# Reading two coupling factors from a failed mixed-potential prediction

An electroless bath has one anodic and one cathodic partial reaction on the same surface. Tafel lines measured separately predict a deposition rate and an open-circuit potential. When the complete bath misses these predictions, the rate ratio and the potential shift determine two factors: one for the change in the anodic reaction, one for the change in the cathodic reaction.

## Premises and conventions

Both partial current densities are written as positive magnitudes, $i_a$ for oxidation of the reducing agent and $i_c$ for reduction of the metal ion. Potentials $E$ share one reference electrode, and $E_r$ is a fixed potential on that scale.

1. **Separate Tafel lines.** Over the potentials considered, the separately measured currents are
$$i_a(E)=A\,\exp\!\left(\frac{E-E_r}{b_a}\right),\qquad i_c(E)=C\,\exp\!\left(-\frac{E-E_r}{b_c}\right),$$
with $A,C,b_a,b_c>0$. The slopes $b_a$ and $b_c$ are potentials per factor $\mathrm{e}$ in current. A slope per decade is $\beta=b\ln 10$.
2. **Coupling.** In the complete bath the partial currents at the observed potential are $g_a i_a$ and $g_c i_c$, with $g_a,g_c>0$.
3. **Zero net current.** No external current flows, and these two are the only electrode reactions. Both current densities refer to the same area.
4. **Rate.** The observed rate, expressed as a current density $i_{obs}$, is the cathodic partial current density in the complete bath.

The prediction $(E_{pred},i_{pred})$ is the crossing of the two separate lines. The data enter as
$$Q=\frac{i_{obs}}{i_{pred}},\qquad d=E_{obs}-E_{pred}.$$

## Step 1: the prediction

With $g_a=g_c=1$, zero net current requires $i_a(E_{pred})=i_c(E_{pred})$. The left side rises strictly with potential from zero without bound, and the right side falls strictly towards zero, so the exponential lines cross once. Taking logarithms gives
$$\ln A+\frac{E_{pred}-E_r}{b_a}=\ln C-\frac{E_{pred}-E_r}{b_c}.$$
Collecting the potential terms yields
$$E_{pred}=E_r+B\ln\frac{C}{A},\qquad B=\frac{b_ab_c}{b_a+b_c},$$
and the predicted current density is
$$i_{pred}=i_a(E_{pred})=i_c(E_{pred}).$$

## Step 2: the separate lines at the observed potential

Since $E_{obs}=E_{pred}+d$, the exponentials factorise:
$$i_a(E_{obs})=i_{pred}\,\exp\!\left(\frac{d}{b_a}\right),\qquad i_c(E_{obs})=i_{pred}\,\exp\!\left(-\frac{d}{b_c}\right).$$
A positive shift raises the separate anodic current and lowers the separate cathodic one.

## Step 3: the inversion

Premises 2 to 4 make both coupled partial currents equal to the observed rate:
$$g_a\,i_a(E_{obs})=i_{obs},\qquad g_c\,i_c(E_{obs})=i_{obs}.$$
Insert Step 2 and divide by $i_{pred}$:
$$g_a\exp\!\left(\frac{d}{b_a}\right)=Q,\qquad g_c\exp\!\left(-\frac{d}{b_c}\right)=Q.$$
Each equation contains one unknown, multiplied by a positive number. Each therefore has one solution:
$$\boxed{\,g_a=Q\exp\!\left(-\frac{d}{b_a}\right),\qquad g_c=Q\exp\!\left(\frac{d}{b_c}\right)\,}$$
With slopes per decade, the exponentials become $10^{-d/\beta_a}$ and $10^{\,d/\beta_c}$.

## Step 4: the way back, and why both data are needed

Let the factors be constants for this step. Dividing the two results gives
$$\frac{g_c}{g_a}=\exp\!\left[d\left(\frac1{b_a}+\frac1{b_c}\right)\right]=\exp\!\left(\frac dB\right),$$
so that
$$d=B\ln\frac{g_c}{g_a}.$$
Raising $g_a$ to the power $b_a/(b_a+b_c)$ and $g_c$ to the power $b_c/(b_a+b_c)$, then multiplying, cancels the shift. Hence
$$Q=g_a^{\,b_a/(b_a+b_c)}\;g_c^{\,b_c/(b_a+b_c)}.$$

The rate ratio is a weighted geometric mean of the factors, and the potential shift measures their ratio. Three consequences follow:

- $Q$ alone leaves a one-parameter family of pairs $(g_a,g_c)$, and so does $d$ alone.
- $d=0$ means $g_a=g_c=Q$: both reactions changed by the same factor.
- $Q=1$ with $d\neq0$ means that one factor exceeds 1 and the other is below 1. An unchanged rate does not prove the absence of coupling.

## Step 5: factors that depend on potential

Suppose that adsorption makes the coupling factors functions of $E$. Step 3 uses their values at $E_{obs}$, so the boxed formulas then give $g_a(E_{obs})$ and $g_c(E_{obs})$. The slopes must still come from the separate lines, because the coupled anodic current has the logarithmic slope
$$\frac{\mathrm d\ln(g_ai_a)}{\mathrm dE}=\frac1{b_a}+\frac{\mathrm d\ln g_a}{\mathrm dE}.$$
This equals $1/b_a$ where $g_a$ does not vary with potential.

A site-blocking model gives $g_c$ a direct meaning. Suppose that the separate cathodic line was measured on an uncovered surface, that an adsorbate covers a fraction $\theta$ in the complete bath, and that copper reduction proceeds on the uncovered fraction with its separate rate law. Then
$$g_c(E_{obs})=1-\theta(E_{obs}).$$
The inversion itself does not need this model.

## Illustration: a glyoxylic acid copper bath with strong adsorption

Consider a model bath in which glyoxylic acid is the reducing agent and copper(II) is reduced with two electrons per atom. The Tafel parameters are assumed:

| Separate line | Current density at $E_r$ (mA/cm²) | Slope $b$ (mV) |
|---|---:|---:|
| anodic | 0.25 | 60 |
| cathodic | 16 | 50 |

**Prediction.** Step 1 gives $B=$ 27.3 mV, $E_{pred}-E_r=$ 113 mV and $i_{pred}=$ 1.66 mA/cm².

**Observation.** The made-up readings for the complete bath are an open-circuit potential 81 mV above $E_r$ and a copper mass gain of 0.74 mg/cm² in 1800 s. Potential and rate are taken as constant during this time. With elementary charge $e$, atomic mass $m_{Cu}=$ 63.546 amu, mass gain per area $w$ and time $t$, charge counting gives
$$i_{obs}=\frac{2e\,w}{m_{Cu}\,t},$$
which is 1.25 mA/cm². Therefore $Q=$ 0.754 and $d=$ −32.4 mV.

**Inversion.** The boxed formulas give $g_a=$ 1.29 and $g_c=$ 0.394. The separate lines, evaluated directly at $E_{obs}$, confirm the balance:

| Reaction | Separate current density (mA/cm²) | Factor | Coupled current density (mA/cm²) |
|---|---:|---:|---:|
| anodic | 0.964 | 1.29 | 1.25 |
| cathodic | 3.17 | 0.394 | 1.25 |

The lower rate thus conceals two opposite changes: coupling accelerates the anodic reaction and inhibits the cathodic one, each compared with its separate line at the same potential. By Step 4, with constant factors, the anodic factor alone would multiply the predicted rate by 1.15, and the cathodic factor alone by 0.655. The product of these two numbers is $Q$.

Under the site-blocking model of Step 5, the cathodic factor corresponds to a coverage $\theta=$ 0.606.

**Effect of a potential error.** Let the reading of $E_{obs}$ be too high by an assumed 3 mV, with $Q$ and $E_{pred}$ unchanged. The inferred $g_a$ is then multiplied by 0.951 and the inferred $g_c$ by 1.06, relative to their values without the error. The opposite signs in the two exponents make the errors opposite in direction.

The potential shift $d$ is varied in the plot of the inferred factors $g_a$ and $g_c$, with $Q=$ 0.754, $b_a=$ 60 mV and $b_c=$ 50 mV held fixed. As $d$ increases, $g_a$ falls and $g_c$ rises, and the curves cross at $d=0$, where both factors equal $Q$. At the observed shift of −32.4 mV, $g_a$ lies above 1 and $g_c$ below 1.

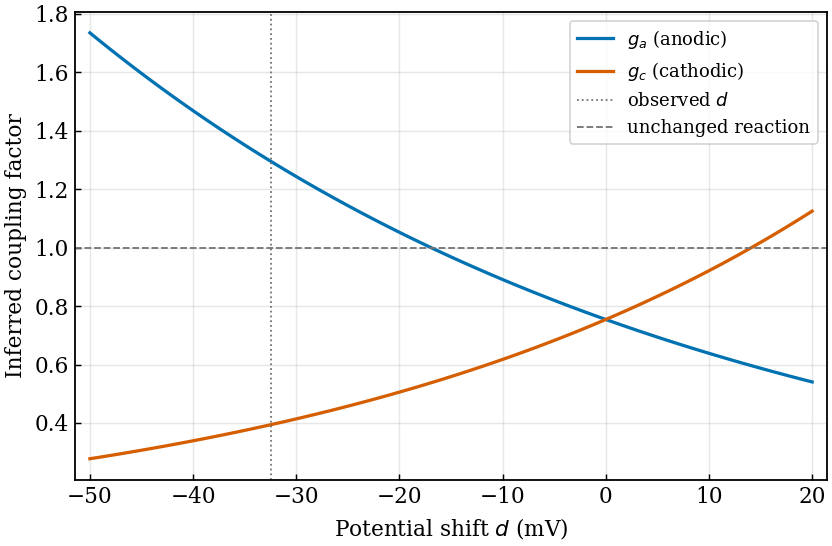

For this model bath, the rate ratio 0.754 and the shift −32.4 mV correspond to the single pair $g_a=$ 1.29, $g_c=$ 0.394.